# How much does a sheet of ions inside a tunnel oxide change the zero-bias conductance?

I am modelling a bilayer oxide memory cell made of a conducting oxide, a thin insulating oxide and a metal top electrode. A write pulse moves negative ions from the conducting oxide a short way into the insulator, and the cell is read by tunnelling at zero bias. I treat the insulator as a rectangular barrier of height $\phi$ and thickness $d$, and the ions as a charged sheet at depth $x$.

How does the WKB conductance $G$ depend on the charge of the sheet and on its position? Can ions that stay close to one electrode have much effect, given that the electrode screens them? I would like a full derivation, with numbers for a model of an yttria-stabilised zirconia barrier.

---

## Answer

A sheet of charge $-S$ per area adds a triangular hump to the barrier. To first order in $S$ it lowers the logarithm of the transmission at normal incidence by

$$\Lambda=\frac{qS}{2\hbar\varepsilon}\sqrt{\frac{2m}{\phi}}\;x(d-x).$$

The conductance, summed over all directions of incidence, changes by $\Delta\ln G=-\Lambda\,\theta/(1+\theta)$, where $\theta=2d\sqrt{2m\phi}/\hbar$. For an opaque barrier, $\theta\gg1$, this tends to $-\Lambda$.

### Premises and conventions

Units are SI, $q>0$ is the elementary charge, and energies are measured from the Fermi level. The symbol $\Delta$ means the value with the sheet minus the value without it.

1. **Electrodes.** The conducting oxide fills $z<0$ and the metal fills $z>d$. Both are ideal conductors with zero screening length. They are joined through the external circuit and share one Fermi level.
2. **Barrier.** The insulator has a uniform static permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and a parabolic, isotropic conduction band of mass $m$. Without the sheet the band edge is flat and lies at the energy $\phi>0$. The model contains no image potential of the tunnelling electron.
3. **Sheet.** The ions form a laterally uniform sheet at $z=x$, with $0<x<d$ and charge $-S$ per area, $S>0$. They stay fixed during reading and act on the electrons through their electrostatic potential. They leave $d$, $m$, $\varepsilon$ and the band offsets at the two interfaces unchanged.
4. **Transport.** The temperature is zero. Tunnelling is elastic, spin-degenerate and conserves the wave vector $\mathbf k$ parallel to the layers, so the Landauer formula applies with one channel for each $\mathbf k$ and spin.
5. **Transmission.** Each channel has the WKB transmission $T=e^{-\Theta}$, with $\Theta=2\int_0^d\kappa\,dz$ and prefactor one, where $\kappa$ is the local decay constant. This presupposes $\Theta\gg1$ and $|d\kappa/dz|\ll\kappa^2$ inside the barrier.

### Step 1. The potential of the sheet

Let $V(z)$ be the change in electrostatic potential that the sheet causes. Poisson's equation with the charge density $-S\,\delta(z-x)$ reads

$$\varepsilon\,\frac{d^2V}{dz^2}=S\,\delta(z-x),\qquad V(0)=V(d)=0 .$$

The boundary conditions hold because the electrodes remain at a common Fermi level and the band offsets are fixed.

On either side of the sheet $V''=0$, so $V$ is linear there. It is continuous at the sheet, where it takes some value $V_x$. Hence $V=V_x\,z/x$ on the left and $V=V_x\,(d-z)/(d-x)$ on the right. Integrating Poisson's equation across the sheet fixes the jump in slope:

$$-\frac{V_x}{d-x}-\frac{V_x}{x}=\frac{S}{\varepsilon}\quad\Longrightarrow\quad V_x=-\frac{S}{\varepsilon}\,\frac{x(d-x)}{d}.$$

An electron has charge $-q$, so its potential energy changes by $U=-qV$:

$$U(z)=U_m\times\begin{cases}z/x, & 0\le z\le x,\\[2pt] (d-z)/(d-x), & x\le z\le d,\end{cases}\qquad U_m=\frac{qS}{\varepsilon}\,\frac{x(d-x)}{d}. \tag{1}$$

Since $U_m>0$, a negative sheet raises the barrier. The added profile is a triangle of base $d$ and height $U_m$, and its area is

$$\int_0^d U\,dz=\frac{U_m d}{2}=\frac{qS}{2\varepsilon}\,x(d-x). \tag{2}$$

The screening you ask about is contained in the boundary conditions. By Gauss's law the electrodes carry the induced charges per area

$$\sigma_0=-\varepsilon V'(0)=S\,\frac{d-x}{d},\qquad \sigma_d=\varepsilon V'(d)=S\,\frac{x}{d}.$$

These add up to $S$, so the cell as a whole is neutral, and the nearer electrode holds the larger share.

### Step 2. The decay constant

At zero bias and zero temperature the conductance is set by electrons at the Fermi level, whose energy is zero in our convention. Write their wave function in the barrier as $\psi(z)\,e^{i\mathbf k\cdot\mathbf r}$. The effective-mass Schrödinger equation becomes

$$-\frac{\hbar^2}{2m}\left(\psi''-k^2\psi\right)+\left[\phi+U(z)\right]\psi=0 .$$

This has the form $\psi''=\kappa^2\psi$ with

$$\kappa(z,k)=\sqrt{s^2+\frac{2mU(z)}{\hbar^2}},\qquad s=\sqrt{\kappa_0^2+k^2},\qquad \kappa_0=\frac{\sqrt{2m\phi}}{\hbar}. \tag{3}$$

Because $U\ge0$, the whole interval $0<z<d$ is classically forbidden, and the limits of the WKB integral do not move when the sheet is added. Define the dimensionless quantities

$$\theta=2\kappa_0 d,\qquad w=2sd,\qquad u=\frac{U_m}{\phi}.$$

Here $\theta$ is the exponent of the empty barrier at normal incidence, and $w\ge\theta$ is its exponent in the channel $k$.

Differentiating (3) gives $|d\kappa/dz|/\kappa^2=m|U'|/(\hbar^2\kappa^3)$. This is largest at $k=0$, at the foot of the steeper side of the triangle. The smoothness condition of premise 5 therefore reads

$$\eta=\frac{u}{2\kappa_0\min(x,\,d-x)}\ll1 .$$

### Step 3. The exponent to first order in $S$

The energy $U$ is proportional to $S$. Expanding the square root in (3) gives $\kappa=s+mU/(\hbar^2s)+O(S^2)$, and so

$$\Theta(k)=2sd+\frac{2m}{\hbar^2 s}\int_0^d U\,dz+O(S^2). \tag{4}$$

At this order the added potential enters through its area. Insert (2), and use

$$\frac{m}{\hbar^2\kappa_0}=\frac{m}{\hbar\sqrt{2m\phi}}=\frac{1}{2\hbar}\sqrt{\frac{2m}{\phi}}$$

together with $\kappa_0/s=\theta/w$. The result is

$$\Theta=w+\Lambda\,\frac{\theta}{w}+O(S^2),\qquad \Lambda=\frac{qS}{2\hbar\varepsilon}\sqrt{\frac{2m}{\phi}}\;x(d-x)=\frac{\theta u}{4}. \tag{5}$$

At normal incidence $w=\theta$, so to first order

$$\Delta\ln T(k=0)=-\Lambda . \tag{6}$$

An obliquely incident electron has $w>\theta$, and its exponent changes by less than $\Lambda$.

### Step 4. From transmission to conductance

For a junction of area $A$, the Landauer formula with two spin directions is

$$G=\frac{q^2}{\pi\hbar}\,A\int\frac{d^2k}{(2\pi)^2}\,T(k)=\frac{q^2A}{2\pi^2\hbar}\int k\,T(k)\,dk .$$

The integral runs up to $k_F$, the smaller Fermi wave number of the two electrodes, whose Fermi surfaces we take to be spheres. As a further premise, take $k_F$ large enough to replace this limit by infinity. From (3), $k\,dk=s\,ds=w\,dw/(4d^2)$, so

$$G=\frac{q^2A}{8\pi^2\hbar d^2}\int_\theta^\infty w\,e^{-\Theta}\,dw . \tag{7}$$

Without the sheet $\Theta=w$, and integration by parts gives

$$G_0=\frac{q^2A}{8\pi^2\hbar d^2}\,(1+\theta)\,e^{-\theta}. \tag{8}$$

The same integral started at $w_F=2d\sqrt{\kappa_0^2+k_F^2}$ shows that the channels beyond $k_F$ contribute the fraction

$$r=\frac{1+w_F}{1+\theta}\,e^{-(w_F-\theta)}$$

of (8). The premise on $k_F$ thus means $r\ll1$.

Now insert (5) into (7) and differentiate with respect to $\Lambda$, which is proportional to $S$. The factor $1/w$ in the perturbation cancels the factor $w$ in the measure:

$$\left.\frac{d\ln G}{d\Lambda}\right|_{\Lambda=0}=-\frac{\theta\int_\theta^\infty e^{-w}\,dw}{\int_\theta^\infty w\,e^{-w}\,dw}=-\frac{\theta}{1+\theta}.$$

To first order in $S$, therefore,

$$\boxed{\;\Delta\ln G=-\frac{\theta}{1+\theta}\;\frac{qS}{2\hbar\varepsilon}\sqrt{\frac{2m}{\phi}}\;x(d-x)\;} \tag{9}$$

The factor $\theta/(1+\theta)$ differs from one by $1/(1+\theta)$. To leading order in $1/\theta$ the conductance follows the normal-incidence transmission:

$$\Delta\ln G\simeq-\frac{qS}{2\hbar\varepsilon}\sqrt{\frac{2m}{\phi}}\;x(d-x). \tag{10}$$

### Step 5. What the linearisation leaves out

For the triangular profile the WKB integral can be done to all orders in $S$. Put $t=U/U_m$, so that $\kappa=s\sqrt{1+vt}$ with $v=u\theta^2/w^2$. On each side of the triangle $t$ covers the interval from 0 to 1, with $|dz|=x\,dt$ on the left and $|dz|=(d-x)\,dt$ on the right. The two weights add up to $d$, which gives

$$\Theta=w\,f\!\left(\frac{u\theta^2}{w^2}\right),\qquad f(v)=\int_0^1\sqrt{1+vt}\;dt=\frac{2}{3v}\left[(1+v)^{3/2}-1\right]. \tag{11}$$

For $y\ge0$ the second derivative of $\sqrt{1+y}$ lies between $-1/4$ and $0$. Taylor's theorem then gives $1+y/2-y^2/8\le\sqrt{1+y}\le1+y/2$. Setting $y=vt$ and integrating over $t$,

$$\frac v4-\frac{v^2}{24}\le f(v)-1\le\frac v4 .$$

At normal incidence $v=u$, and multiplication by $\theta$ yields

$$\Lambda\left(1-\frac u6\right)\le-\Delta\ln T(0)\le\Lambda . \tag{12}$$

The error of (6) is thus at most the fraction $u/6$ of $\Lambda$. The expansion parameter is $u=U_m/\phi$, and $\Lambda=\theta u/4$ can be of order one while $u$ is small.

There is also a bound on the conductance. Let $\langle\cdot\rangle$ denote the average over $w\ge\theta$ with the normalised weight $w\,e^{-w}$. By (7), $G/G_0=\langle e^{-(\Theta-w)}\rangle$, and the bound on $f$ gives $0<\Theta-w\le\Lambda\theta/w$. Jensen's inequality for the convex exponential, with $\langle1/w\rangle=1/(1+\theta)$, then gives

$$-\frac{\theta}{1+\theta}\,\Lambda\le\Delta\ln G<0 . \tag{13}$$

Within the model, a negative sheet lowers the conductance for any $S>0$, and (9) is an upper bound on the size of the drop in $\ln G$.

### Step 6. Consequences for the cell

**Position.** The factor $x(d-x)$ vanishes at both electrodes and peaks at mid-barrier, where it equals $d^2/4$. Sheets at $x$ and at $d-x$ have the same $u$, so by (7) and (11) they give the same zero-bias conductance to all orders in $S$.

**Ions near an electrode.** With $p=Sx$, equation (5) can be written

$$\Lambda=\frac{q\,p\,d}{2\hbar\varepsilon}\sqrt{\frac{2m}{\phi}}\left(1-\frac xd\right).$$

For $x\ll d$ the effect is set by $p$, the dipole moment per area of the sheet and its screening charge in the nearby electrode. It is proportional to the full thickness $d$, because the long side of the triangle raises the band edge across the rest of the barrier.

**Moving the sheet.** If a write pulse shifts the sheet from $x_1$ to $x_2$ at fixed $S$, subtracting (9) for the two positions gives

$$\ln\frac{G(x_2)}{G(x_1)}=-\frac{\theta}{1+\theta}\,\frac{qS}{2\hbar\varepsilon}\sqrt{\frac{2m}{\phi}}\;(x_2-x_1)(d-x_1-x_2).$$

Motion towards the middle lowers the conductance, and motion towards the nearer electrode raises it.

### Numerical illustration

Take a model of an yttria-stabilised zirconia barrier of thickness $d$ = 2.5 nm. Its assumed parameters are $\phi$ = 1.5 eV, $m$ = 0.5 electron masses and $\varepsilon_r$ = 25, with an assumed $k_F$ = 5 nm⁻¹ for the electrodes. In the high-conductance state the barrier holds no sheet. In the low-conductance state it holds an assumed $N$ = 5.0 × 10¹³ excess oxygen ions per cm², each of charge $-2q$, at an assumed depth $x$ = 0.5 nm from the conducting oxide. The results below belong to this model and are not measured properties of the material.

The empty barrier has $\kappa_0$ = 4.44 nm⁻¹ and $\theta$ = 22.2. Equation (8) gives $G_0/A$ = 0.265 S/cm², of which the channels beyond $k_F$ make up the fraction $r$ = 2.0 × 10⁻⁵.

The sheet has $S=2qN$ = 0.160 C/m², and the conducting oxide carries 80 % of the screening charge. By (1) the peak of the hump is $U_m$ = 0.290 eV, so $u$ = 0.193. The smoothness parameter is $\eta$ = 0.044.

| Quantity | Change of the logarithm | Ratio to the empty barrier |
|---|---|---|
| $T(0)$ to first order, (6); also $G$ from (10) | -1.070 | 0.343 |
| $T(0)$ to all orders, (11) | -1.038 | 0.354 |
| $G$ to first order, (9) | -1.024 | 0.359 |
| $G$ to all orders, (7) with (11), integrated numerically | -0.995 | 0.370 |

The first two rows differ by 3.0 % of $\Lambda$, within the bound $u/6$ = 3.2 % of (12). The first-order result (9) overstates the drop in $\ln G$ by 2.9 %, in the direction that (13) requires.

In this model, ions lying 0.5 nm from one electrode lower the conductance per area from 0.265 S/cm² to 0.0981 S/cm². The two states differ in resistance by a factor of 2.70, against 2.79 from the first-order formula (9).

The depth $x$ of the sheet is varied across the barrier in the figure, which shows $\Delta\ln G$ at fixed $S$ = 0.160 C/m² and $d$ = 2.5 nm, with the other parameters as above. The drop vanishes towards either electrode and is largest at mid-barrier, where the first-order forms (9) and (10) also overstate the all-orders result most. Screening does not make a sheet near an electrode negligible: at the assumed depth of 0.5 nm the first-order drop is already 64 % of its mid-barrier value.

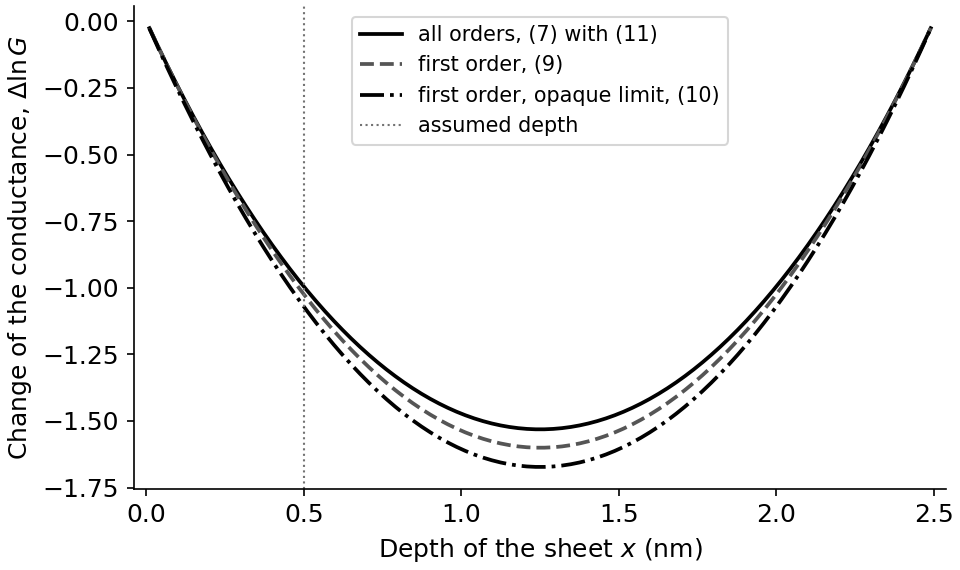

